Question

How large is the error in f₁ when the Kramers–Kronig integral stops at the end of the absorption data?

I need the real part f₁ of the atomic scattering factor of molybdenum at a photon energy E = 92 eV. Suppose that I know the imaginary part f₂ from zero up to Eₘ = 2000 eV and nothing above that. I insert it into

f₁(E) = Z − (2/π) P∫[0,∞] u f₂(u)/(u² − E²) du

and stop the integral at Eₘ. Here Z is the atomic number, ∫[a,b] denotes the integral from a to b, and P the principal value. Is it enough that Eₘ lies far above E? Which sign does the error have, can it be bounded without knowing the shape of the missing spectrum, and can it be removed? I would like a derivation that fixes the signs from the start.

Answer

A large ratio Eₘ/E is not enough. For 0 < E < Eₘ the truncated integral makes f₁ too high by an amount Δ that obeys

N ≤ Δ ≤ N/(1 − E²/Eₘ²),  where  N = (2/π) ∫[Eₘ,∞] f₂(u)/u du.

N is the oscillator strength above Eₘ, counted in electrons, and it does not depend on E. A sum rule gives N from the data below Eₘ, and once N has been subtracted the remaining error is at most N E²/(Eₘ² − E²).

1. Conventions

SI units are used, and the electron has charge −e and mass m. The atom sits in an electric field Re[F exp(−iωt)] that is uniform over its extent (the dipole approximation), and the photon energy is E = ħω. The letter u also stands for a photon energy and serves as the variable of integration. The response is taken to be linear and isotropic, so the induced dipole moment is Re[αF exp(−iωt)] with a complex scalar polarisability α(ω).

For a free electron, Newton's law gives the displacement amplitude ξ through −mω²ξ = −eF. The dipole amplitude is −eξ = −e²F/(mω²), so the polarisability of a free electron is −e²/(mω²). The scattering factor f is defined as the polarisability of the atom in units of this value:

f = −mω²α/e² = f₁ − i f₂.   (1)

A free electron thus has f = 1. The minus sign in front of f₂ is a convention, and with the chosen time factor it makes f₂ positive for an absorbing atom, as the absorbed power shows. The time derivative of the dipole moment has the amplitude −iωαF, so the field does work on the atom at the mean rate

½ Re[(−iωαF) F*] = ½ ω |F|² Im α,

where the star denotes the complex conjugate. By (1), Im α = e²f₂/(mω²). Dividing the power by the intensity ½ε₀c|F|² of the wave gives the absorption cross-section

σ = e²f₂/(ε₀mcω) = 2rₑλf₂,   (2)

with the wavelength λ = 2πc/ω and the classical electron radius rₑ = e²/(4πε₀mc²). To omit the absorption above Eₘ therefore means to set f₂ to zero there.

2. Premises

(A1) The response is causal, in the following sense. The function f extends to a function f(z) of complex energy that is analytic for Im z > 0. It is continuous up to the real axis, except at finitely many absorption edges, where f₂ may jump and |f| grows no faster than a logarithm. Neither zero nor the energy E at which f₁ is wanted is such an edge.

(A2) A real field induces a real dipole moment, so f(−u) = f(u)* for real u. Hence f₁ is even and f₂ is odd.

(A3) At high energy the Z electrons respond as free, non-relativistic electrons: f(z) tends to Z as |z| → ∞, uniformly in the upper half-plane including the real axis.

(A4) The atom takes energy from the wave and does not amplify it. By (2), f₂(u) ≥ 0 for u > 0.

(A5) The product ω²α vanishes as ω → 0, so f(0) = 0.

3. The dispersion relation

Put G(z) = f(z) − Z. By (A1) the function G(z)/(z − E) is analytic in the upper half-plane, so by Cauchy's theorem its integral around a closed contour there is zero. Take a contour that runs along the real axis from −R to R, passes above the point E and above each edge on a half-circle of small radius s, and returns along the half-circle of radius R. The three kinds of arc behave as follows.

The large arc has length πR, and on it |z − E| ≥ R − E. Its contribution is at most πR/(R − E) times the largest value of |G| on the arc, and this tends to zero as R → ∞ by (A3).

An arc above an edge has length πs, and the integrand on it is bounded by a constant times |ln s|. Its contribution tends to zero with s.

On the arc above E we have z = E + s exp(iθ), with θ running from π down to 0, and dz/(z − E) = i dθ. Since G is continuous at E, the contribution tends to −iπG(E).

The whole integral is zero and each arc has a limit, so the straight pieces have a limit too. That limit is the principal value, taken symmetrically about E and at infinity:

P∫[−∞,∞] G(u)/(u − E) du = iπG(E).   (3)

Now insert G = (f₁ − Z) − i f₂ and take the imaginary part of both sides. The left side gives −P∫ f₂(u)/(u − E) du, and the right side gives π[f₁(E) − Z]. Therefore

f₁(E) = Z − (1/π) P∫[−∞,∞] f₂(u)/(u − E) du.   (4)

In the part with negative u, substitute u → −u and use the oddness of f₂ from (A2):

∫[−∞,0] f₂(u)/(u − E) du = ∫[0,∞] f₂(u)/(u + E) du.

The two halves combine through 1/(u − E) + 1/(u + E) = 2u/(u² − E²), which gives

f₁(E) = Z − (2/π) P∫[0,∞] u f₂(u)/(u² − E²) du.   (5)

This is the formula in the question. The argument also shows that its integral converges at the upper limit.

4. The sum rule and the meaning of N

The same contour may be used with E = 0, because f is continuous there. By (A5) the left side of (4) is then zero, and the integrand f₂(u)/u on the right is even. The result is the Thomas–Reiche–Kuhn sum rule,

(2/π) ∫[0,∞] f₂(u)/u du = Z.   (6)

Define the density of oscillator strength ρ and a dimensionless kernel K by

ρ(u) = (2/π) f₂(u)/u,   K(E,u) = u²/(u² − E²) = 1/(1 − E²/u²).   (7)

By (A4), ρ is non-negative, and by (6) its integral over all positive energies is Z. It therefore describes how the Z electrons are shared out over the absorption spectrum. The share that lies beyond the data is

N = ∫[Eₘ,∞] ρ(u) du = (2/π) ∫[Eₘ,∞] f₂(u)/u du,   (8)

and it satisfies 0 ≤ N ≤ Z. Since ρK = (2/π) u f₂/(u² − E²), the dispersion relation (5) takes the form

f₁(E) = Z − P∫[0,∞] ρ(u) K(E,u) du.   (9)

5. The truncation error as an integral

The truncated calculation keeps the constant Z, uses the true f₂ below Eₘ and drops the rest. Call its result

f₁ᵗʳ(E) = Z − P∫[0,Eₘ] ρ(u) K(E,u) du.   (10)

Define the error as the truncated value minus the true one, Δ = f₁ᵗʳ − f₁, so that a positive Δ means a result that is too high.

Let 0 < E < Eₘ. The pole at u = E then lies inside the range that (9) and (10) have in common. On subtracting (9) from (10), the constant Z cancels, and so does the whole principal-value integral from 0 to Eₘ. What remains is

Δ(E) = ∫[Eₘ,∞] ρ(u) K(E,u) du.   (11)

This is an ordinary integral, because its range does not contain the pole. The plus sign in front of it arises because the omitted piece enters (9) with a minus sign.

The sum rule gives (11) a direct meaning. Replace Z in (9) by the integral of ρ and use 1 − K = −E²/(u² − E²):

f₁(E) = −P∫[0,∞] ρ(u) E²/(u² − E²) du.   (12)

One unit of oscillator strength at an energy u > E thus contributes −E²/(u² − E²) to the true f₁. This contribution is negative and tends to zero as u/E grows. In (10), a unit of strength above Eₘ is still counted in Z with the value +1, while its term −K has been dropped. The truncated formula therefore treats the strength above Eₘ as if it belonged to free electrons. The error per unit of strength is 1 + E²/(u² − E²), which is the kernel K in (11).

6. The two bounds

Write x = E²/Eₘ², so that 0 < x < 1. At fixed E the kernel has the derivative

∂K/∂u = −2E²u/(u² − E²)²,

which is negative throughout u ≥ Eₘ. So K falls steadily from the value 1/(1 − x) at u = Eₘ towards the value 1 as u → ∞:

1 < K(E,u) ≤ 1/(1 − x)  for u ≥ Eₘ.   (13)

Multiplication by ρ(u) preserves the order of these three quantities, because ρ ≥ 0 by (A4):

ρ(u) ≤ ρ(u) K(E,u) ≤ ρ(u)/(1 − x).

Integrate from Eₘ to infinity. The left member gives N by (8), the middle one gives Δ by (11), and the right one gives N/(1 − x), since x does not depend on u. Hence

N ≤ f₁ᵗʳ(E) − f₁(E) ≤ N/(1 − E²/Eₘ²)  for 0 < E < Eₘ.   (14)

This is the required bound. If N = 0, the error vanishes. If N > 0, both inequalities are strict, because K lies strictly between its two limits for u > Eₘ and ρ is positive on part of that range.

The premises used for (14) are the linear dipole response with (A1) to (A4), the condition 0 < E < Eₘ, and the use of the true f₂ below Eₘ with the constant Z left unchanged. Premise (A5) is not needed for it: Δ is finite by section 3, and the left inequality then shows that N is finite. Premise (A5) enters through the sum rule, which identifies N as a share of the Z electrons.

The lower bound settles the first question. At fixed Eₘ, lowering E leaves N unchanged, so the error cannot fall below N however large Eₘ/E becomes. What a large ratio does achieve is a narrow interval. The distance between the two bounds is

W = N/(1 − x) − N = N x/(1 − x) = N E²/(Eₘ² − E²).   (15)

7. The bounds cannot be narrowed from N, E and Eₘ alone

Consider a tail whose strength N is spread evenly over one band, so that ρ = N/w for u₀ < u < u₀ + w, with u₀ ≥ Eₘ, and ρ = 0 elsewhere above Eₘ. Since K decreases with u, equation (11) gives

N K(E, u₀ + w) ≤ Δ ≤ N K(E, u₀).

With u₀ = Eₘ and w → 0, both sides tend to N/(1 − x). With u₀ → ∞ at fixed w, both sides tend to N. Non-negative tails of the same strength therefore come arbitrarily close to either end of (14), and a narrower interval requires further information about where the missing strength lies.

For N > 0, equation (11) says that Δ/N is the mean of K over the tail, weighted with ρ. Strength just above Eₘ pulls this mean towards the upper bound, and strength far above Eₘ pulls it towards the lower bound.

8. How the error depends on the photon energy

For u > E the kernel is a convergent geometric series,

K(E,u) = 1 + E²/u² + E⁴/u⁴ + …

Take two energies with 0 < E < E′ < Eₘ, and put x′ = E′²/Eₘ². The leading terms of the two series cancel in the difference:

K(E′,u) − K(E,u) = (E′² − E²)/u² + (E′⁴ − E⁴)/u⁴ + …

Each term is positive and decreases with u. Over the tail the difference is thus positive and is largest at u = Eₘ, where it equals 1/(1 − x′) − 1/(1 − x). Multiplying by ρ and integrating as before gives

0 ≤ Δ(E′) − Δ(E) ≤ N (x′ − x)/[(1 − x)(1 − x′)].   (16)

So the error does not decrease with photon energy, and by (14) it tends to N as E → 0. In a difference of two truncated values of f₁ the constant part N cancels, and (16) bounds the error that is left.

The upper bound in (14) diverges as E approaches Eₘ, and the error itself diverges if the absorption continues across Eₘ. Suppose that f₂ ≥ b for some constant b > 0 on an interval from Eₘ to u₁. Keeping that part of the non-negative integrand of (11) gives

Δ ≥ (2b/π) ∫[Eₘ,u₁] u/(u² − E²) du = (b/π) ln[(u₁² − E²)/(Eₘ² − E²)],

which grows without limit as E → Eₘ.

9. Removing the constant part of the error

Although (8) defines N through the missing spectrum, the sum rule (6) fixes it through the known one:

N = Z − (2/π) ∫[0,Eₘ] f₂(u)/u du.   (17)

This step uses (A5) and requires f₂ over the whole range from zero to Eₘ. Define the corrected value f₁ᶜ = f₁ᵗʳ − N. When (10) and (17) are inserted, Z cancels and the integrand becomes −ρ(K − 1). With K − 1 = E²/(u² − E²) this gives

f₁ᶜ(E) = −(2E²/π) P∫[0,Eₘ] f₂(u)/[u(u² − E²)] du.   (18)

This is (12) cut off at Eₘ. Equivalently, it is the truncated formula (10) with Z replaced by Z − N, the strength that the data contain.

The corrected value differs from the true one by f₁ᶜ − f₁ = Δ − N. Subtracting N from each member of (14) shows that this difference lies between 0 and W, so

f₁ᶜ − W ≤ f₁ ≤ f₁ᶜ.   (19)

Both ends of this interval follow from the data below Eₘ. Its midpoint, f₁ᶜ − W/2, differs from the true value by at most W/2.

Now let an error of at most η be required. For the uncorrected value, (14) makes N ≤ η a necessary condition: the data must contain all but η of the Z electrons. For the corrected value, W ≤ η is sufficient. Since N ≤ Z, that condition is met whenever ZE²/(Eₘ² − E²) ≤ η, which is the same as

Eₘ ≥ E √(1 + Z/η).   (20)

The error carries over to the permittivity ε of a layer. Assume n atoms per unit volume, each responding independently to the macroscopic field, so that ε = 1 + nα/ε₀. By (1) and the definitions of rₑ and λ,

ε = 1 − (n rₑ λ²/π)(f₁ − i f₂).   (21)

Truncation therefore makes Re ε too low by (n rₑ λ²/π)Δ. For f₁ > 0 the relative error of 1 − Re ε is Δ/f₁, whatever the value of n.

10. Numerical illustration

For molybdenum, Z = 42. With E = 92 eV and Eₘ = 2000 eV,

x = 0.002116,   1/(1 − x) = 1.00212.

For any spectrum that obeys the premises, the error thus exceeds N by at most 0.212 % of N. Since N ≤ Z, the width W is at most 0.0891 electrons. For a tolerance η = 0.2, condition (20) asks for data up to 1336 eV, so the given range is sufficient once N has been subtracted.

A value for N itself requires a spectrum. Take a model atom whose 42 electrons form four groups j = 1, …, 4, with these assumed edge energies Eⱼ and assumed strengths gⱼ, the strengths adding up to Z:

E₁ = 20 eV,   g₁ = 14
E₂ = 300 eV,   g₂ = 18
E₃ = 2500 eV,   g₃ = 8
E₄ = 20000 eV,   g₄ = 2

All numbers from here on belong to this model and are not measured properties of molybdenum. Its scattering factor is assumed to be

f(z) = Σⱼ gⱼ [1 + (Eⱼ/z)² ln(1 − z²/Eⱼ²)],   (22)

with the principal branch of the logarithm.

The model obeys the premises. The argument of the logarithm is zero or negative just when z is real with |z| ≥ Eⱼ, so f is analytic in the upper half-plane, with logarithmic singularities at ±Eⱼ, as (A1) requires. Each bracket tends to 1 as |z| → ∞, which gives (A3). Each bracket tends to 0 as z → 0, because the logarithm begins with −z²/Eⱼ², which gives (A5). As z approaches a real u > Eⱼ from above, the argument approaches the negative real axis from below, and the logarithm acquires the imaginary part −π. For u < −Eⱼ it acquires +π, in agreement with (A2). For u > 0, therefore,

f₂(u) = π Σⱼ gⱼ (Eⱼ/u)²,  summed over the groups with Eⱼ < u,   (23)

which is non-negative, as (A4) requires. The real part of (22) gives the true value of f₁ in the model without any integration:

f₁(E) = Z + Σⱼ gⱼ (Eⱼ/E)² ln|1 − E²/Eⱼ²|.   (24)

The dispersion integrals of (23) follow from one antiderivative, which differentiation confirms:

∫ du/[u(u² − E²)] = (1/(2E²)) ln|1 − E²/u²|.   (25)

It also gives principal values, because the difference between its values at u = E + s and u = E − s tends to zero with s. Inserting (23) into (10) and integrating each group from Eⱼ to Eₘ gives

f₁ᵗʳ = Z − Σⱼ gⱼ (Eⱼ/E)² [ln(1 − x) − ln|1 − E²/Eⱼ²|],   (26)

where the sum runs over groups 1 and 2, whose edges lie below Eₘ.

The omitted absorption of group j starts at aⱼ, the larger of Eⱼ and Eₘ. By (8), (11) and (25), the group contributes to N and to Δ the amounts

Nⱼ = 2gⱼEⱼ² ∫[aⱼ,∞] du/u³ = gⱼ (Eⱼ/aⱼ)²,

Δⱼ = 2gⱼEⱼ² ∫[aⱼ,∞] du/[u(u² − E²)] = −gⱼ (Eⱼ/E)² ln(1 − E²/aⱼ²).

Their values are

N₁ = 0.00140,   Δ₁ = 0.00140
N₂ = 0.40500,   Δ₂ = 0.40543
N₃ = 8.00000,   Δ₃ = 8.00542
N₄ = 2.00000,   Δ₄ = 2.00002

The two groups whose edges lie above Eₘ supply 96.1 % of N. The data below Eₘ contain a strength of 31.5936 electrons, and (17) returns the same N as the sum of the four Nⱼ. The three members of (14) are

lower bound:   N = 10.4064
actual error:   Δ = 10.4123
upper bound:   N/(1 − x) = 10.4285

The error lies inside the interval, at 27 % of its width W = 0.0221 above the lower end.

Equation (26) gives f₁ᵗʳ = 25.491, while (24) gives the true value f₁ = 15.078. Their difference is the Δ just found from the tail, and it makes both f₁ and 1 − Re ε too high by 69 %.

To bring the uncorrected error down to η = 0.2, the data would have to pass the highest edge, since N is at least g₄ up to that edge and g₄ exceeds η. Beyond it N = Σⱼ gⱼEⱼ²/Eₘ², so the necessary condition N ≤ η requires Eₘ of at least 65.3 keV.

With the data ending at 2000 eV, subtracting N gives f₁ᶜ = 15.084, and (19) becomes

15.062 ≤ f₁ ≤ 15.084.

This interval contains the model's true value 15.078. The subtraction reduces the error at 92 eV from 10.4 electrons to 0.0059 electrons.

The uncorrected error Δ levels off at N = 10.4 electrons as the photon energy is lowered, whereas the error Δ − N left after the subtraction keeps falling in proportion to E². The figure shows both against E on logarithmic axes, for the model atom with Eₘ held at 2000 eV. Each stays below its upper bound, N/(1 − x) or W, and both bounds rise steeply as E approaches Eₘ.

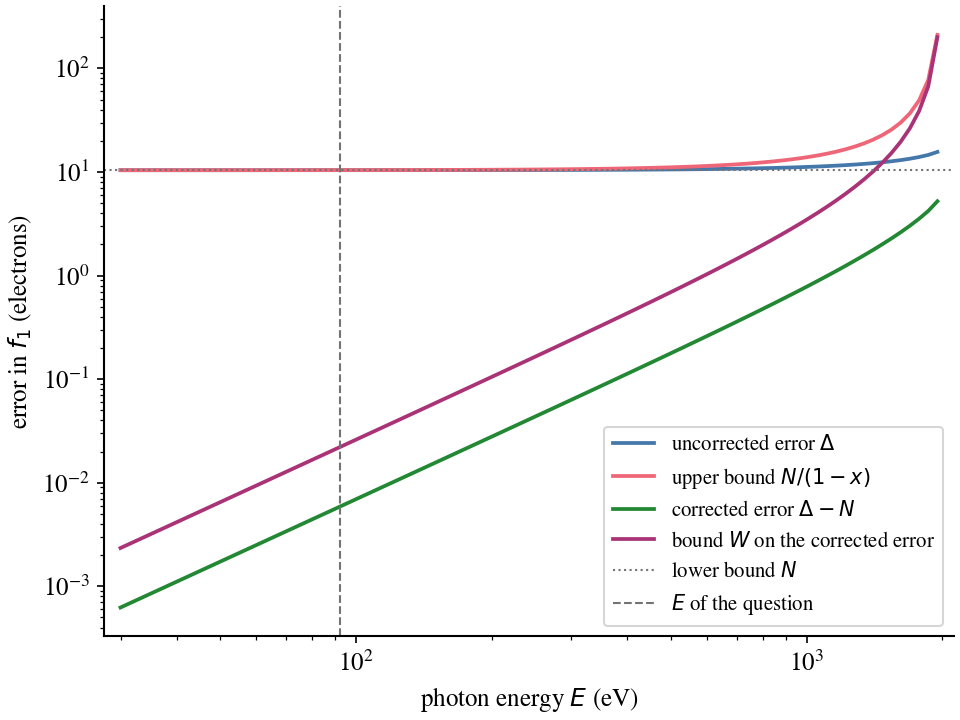

